Life of a joint with a shrinking ligament under fixed load

1. Load path and premises

I take a package on SAC (tin-silver-copper) balls, clamped without slip to a heat sink. Posts carry the clamping force and any overturning moment into the board, and they let the heat sink slide along the board without friction. The balls then carry shear and nothing else. A spring of stiffness k, lying parallel to the board, links the heat sink to a support that moves as

u(t) = u₀ sin(2πt/T).

If the package moves by x(t), the spring force is F = k(u − x), so |F − ku| = k|x|. My first premise is that |x| ≪ u₀ throughout the life that I count. I therefore drop x and write F = k u₀ sin(2πt/T). Motion is slow enough for inertia to be left out, so the balls together carry F.

The K balls are alike and crack in step. By symmetry each carries the same share, and the load on one ball is

P(t) = P₀ sin(2πt/T),  P₀ = k u₀/K.  (1)

P₀ does not contain the crack length. This is the meaning of fixed load amplitude here: the force stays, while the area that carries it shrinks.

The other premises are these.

(a) A crack with a straight front starts at one edge of the joint at N = 0 and crosses the width w. Its length is a, with 0 ≤ a ≤ w. Its faces transmit no load. The life I calculate is the number of cycles for this crossing, with no initiation stage.

(b) The stress that enters the model is the nominal shear stress τ = P/A(a), where A(a) is the uncracked area that remains.

(c) The solder deforms elastically and by steady power-law creep at constant temperature. With shear modulus G and constants B > 0 and n > 0, the shear strain rate is

dγ/dt = (1/G) dτ/dt + B |τ|^(n−1) τ.  (2)

(d) Growth per cycle follows da/dN = C ΔW^m with constants C > 0 and m > 0. ΔW is the energy dissipated per unit volume in one cycle, calculated from the nominal stress.

(e) The crack length is held fixed while ΔW is calculated for a cycle, and N is then treated as a continuous variable. Section 5 turns this into a condition.

2. Why the energy goes as stress to the power n+1

At fixed a the stress is τ = τₐ sin(2πt/T), with amplitude τₐ = P₀/A(a). The work per unit volume in one cycle is the integral of τ dγ. I insert (2):

ΔW = ∫₀ᵀ τ (dγ/dt) dt = [τ²/(2G)]₀ᵀ + B ∫₀ᵀ |τ|^(n+1) dt.

The bracket vanishes because τ has the same value at both ends of the cycle. The elastic part thus drops out, and the work that remains is dissipated by creep. With θ = 2πt/T,

ΔW = B T J τₐ^(n+1),  (3)

J = (1/2π) ∫₀^{2π} |sin θ|^(n+1) dθ = (2/π) ∫₀^{π/2} sin^(n+1)θ dθ = Γ(n/2 + 1) / [√π Γ((n+3)/2)].

The second form of J uses the equality of the four quarter periods, and the third is the beta integral. Of the n+1 powers of stress, n come from the creep rate and one comes from the stress that does the work.

J depends on the waveform and on n, but not on a. Let A₀ be the initial area, τ₀ = P₀/A₀ the initial stress amplitude and W₀ = B T J τ₀^(n+1) the initial energy. Dividing (3) by its initial value gives

ΔW = W₀ (τₐ/τ₀)^(n+1) = W₀ (A₀/A)^(n+1).  (4)

3. The strip joint

A strip joint has width w along the crack path and constant depth b across it. Its areas are A₀ = bw and A = b(w − a), so A/A₀ = 1 − a/w. I put this into (4) and the result into the growth law:

da/dN = C W₀^m (1 − a/w)^(−m(n+1)).

Two abbreviations keep the algebra short:

r₀ = C W₀^m,  p = m(n+1).

Here r₀ is the initial growth per cycle and p is the exponent with which the growth rate responds to stress. Thus

da/dN = r₀ (1 − a/w)^(−p).  (5)

The right side is positive for 0 ≤ a < w, so a rises steadily with N and I may separate the variables:

dN = (1/r₀) (1 − a/w)^p da.

Now I integrate from a = 0 to a = w. With λ = 1 − a/w, the ligament as a fraction of the width, da = −w dλ and the limits become 1 and 0:

N_s = (w/r₀) ∫₀¹ λ^p dλ = (w/r₀) · 1/(p+1).

The integral converges because p > 0. Written out in the original constants,

N_s = w / { C W₀^m [m(n+1) + 1] }.  (6)

If growth kept its initial rate r₀ all the way, the crossing would take N_c = w/r₀ cycles. Hence

N_s = N_c / [m(n+1) + 1].  (7)

The fixed-load life is shorter than the constant-rate life by the factor m(n+1) + 1. By (4), a constant rate would require a constant A₀/A in the strip when P₀ is fixed, or else a load amplitude that falls in proportion to the ligament. Neither occurs under (1) once the crack moves.

4. Crack history and scaling

Integrating (5) from the present ligament fraction λ to zero gives the cycles that remain:

N_rem = (w/r₀) ∫₀^λ y^p dy = N_s λ^(p+1).  (8)

At cycle N the remainder is N_s − N. Solving (8) for λ gives the crack length:

a/w = 1 − (1 − N/N_s)^(1/(p+1)).  (9)

At half of the life the crack has covered the fraction 1 − 2^(−1/(p+1)) of the width. Since p > 0, this is less than one half: the first half of the life covers less than half of the path.

The load dependence follows from W₀ = B T J [P₀/(bw)]^(n+1). I raise it to the power m and insert it into (6):

N_s = w^(p+1) b^p / [ (p+1) C (B T J)^m P₀^p ].  (10)

At fixed b, T and material constants, the life varies as P₀^(−p) and as w^(p+1). One power of w comes from the longer path, and p powers come from the lower initial stress.

5. Condition for the continuous treatment

Premise (e) asks that the growth rate change little within one cycle. Let r(a) be the right side of (5). To first order, one cycle advances the crack by r and changes the rate by r dr/da. The relative change of rate is therefore dr/da, per cycle. From (5),

dr/da = (p r₀/w) λ^(−(p+1)).

With w/r₀ = (p+1) N_s and (8), this becomes

dr/da = p / [(p+1) N_rem] < 1/N_rem.  (11)

The condition is thus met while many cycles remain, and it fails in the last few. I define the life by the integral (6), which continues the smooth growth law to a = w, and I require N_s ≫ 1.

6. From the strip to the round section of a ball

A ball joined to a round pad of diameter w has a circular crack plane. Equations (1) to (4) do not depend on the shape of the section, so I need to change A(a) alone.

Let x = a/w and let S(x) = A/A₀ be the remaining area fraction, with A₀ = πw²/4. The front is a chord. I describe it by the half-angle ψ that the uncracked segment subtends at the centre of the circle, so that

x = (1 + cos ψ)/2,  S = (ψ − sin ψ cos ψ)/π.

The second relation is the area of a circular segment, (w²/4)(ψ − sin ψ cos ψ), divided by A₀. The crack starts at ψ = π, where S = 1, and ends at ψ = 0, where S = 0.

The growth law is now da/dN = r₀ S^(−p). Separation gives

N_ball = (w/r₀) I_p,  I_p = ∫₀¹ S^p dx = ½ ∫₀^π [(ψ − sin ψ cos ψ)/π]^p sin ψ dψ.  (12)

I compare this with a strip of the same width w and the same area. Its depth is b = πw/4. Both joints then have the same τ₀, W₀ and r₀, and the strip has 1/(p+1) in place of I_p.

For p > 1 the ball lives longer than this strip. The proof takes three steps.

First, the chord at x has length 2w√(x(1−x)), so dS/dx = −(8/π)√(x(1−x)). On 0 ≤ x ≤ ½ this slope decreases with x, which makes S concave there. Since S(0) = 1 and S(½) = ½, S lies above the straight line 1 − x between these points.

Second, the circle is symmetric about its centre, so S(1−x) = 1 − S(x). Folding the integral at x = ½ gives

I_p = ∫₀^{1/2} [S^p + (1−S)^p] dx.

The strip integral folds in the same way, with 1 − x in place of S.

Third, f(y) = y^p + (1−y)^p has the derivative p[y^(p−1) − (1−y)^(p−1)], which is positive for ½ < y < 1 when p > 1. The larger S therefore gives the larger integrand, and

1/(p+1) < I_p < 1.  (13)

The upper bound follows from S < 1 for x > 0. The round ball keeps more area than the strip during the first half of the crossing, and this is where the slow growth takes place. Its life still falls short of N_c.

The round ball section is compared with the strip of equal width and area in the plot of life against the exponent p, with w and r₀ the same for both and each life divided by N_c. The two lives coincide at p = 1. Beyond it both fall further below the constant-rate life as p rises, and the ball stays above the strip.

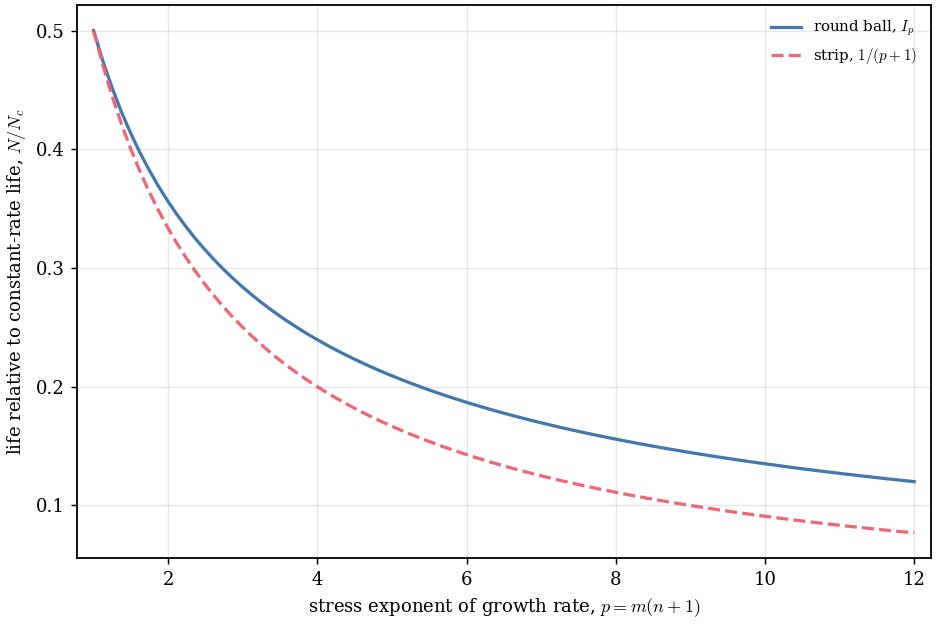

7. Numerical illustration: the ball under the spring-loaded heat sink

The case is a model system. The spring has k = 20 N/mm and its support moves with amplitude u₀ = 5 mm and period T = 600 s. The load is shared by K = 100 balls with a crack plane of diameter w = 0.4 mm.

For the solder I assume a creep exponent n = 5 and a creep shear rate of 10⁻⁴ s⁻¹ at a shear stress τ_r = 10 MPa. This fixes B as that rate divided by τ_r^n. For crack growth I assume m = 1.1 and an advance g = 100 nm per cycle at ΔW = W_r = 0.1 MPa, so that C = g/W_r^m. An energy density of 1 MPa is 1 MJ/m³.

Load and stress. Equation (1) gives P₀ = 1 N per ball. Divided by A₀ = πw²/4, it gives τ₀ = 7.96 MPa.

Energy. For this n the waveform factor is J = 0.3125. Equation (3) then gives W₀ = 0.0476 MPa per cycle.

Initial growth. r₀ = g (W₀/W_r)^m = 44.2 nm per cycle.

Exponent. p = m(n+1) = 6.60, so the factor in (7) is p + 1 = 7.60.

The three lives, all with the same w, τ₀ and r₀, are:

Constant rate, N_c = w/r₀: 9050 cycles.
Strip of equal width and area, equation (6): 1190 cycles.
Round ball section, equation (12) with I_p = 0.176: 1590 cycles.

The round section outlives the equal-area strip by a factor of 1.34, in the sense required by (13). Its life is shorter than the constant-rate value by a factor of 5.68.

In the strip, equation (9) puts the crack at a/w = 0.0872 when half of the life has gone. Doubling the spring amplitude u₀ doubles P₀ and, at the same material constants, divides the strip life and the ball life alike by 2^p = 97.0.

For the assumed solder constants, the model thus gives the ball a life of 1590 cycles under the fixed load amplitude of 1 N.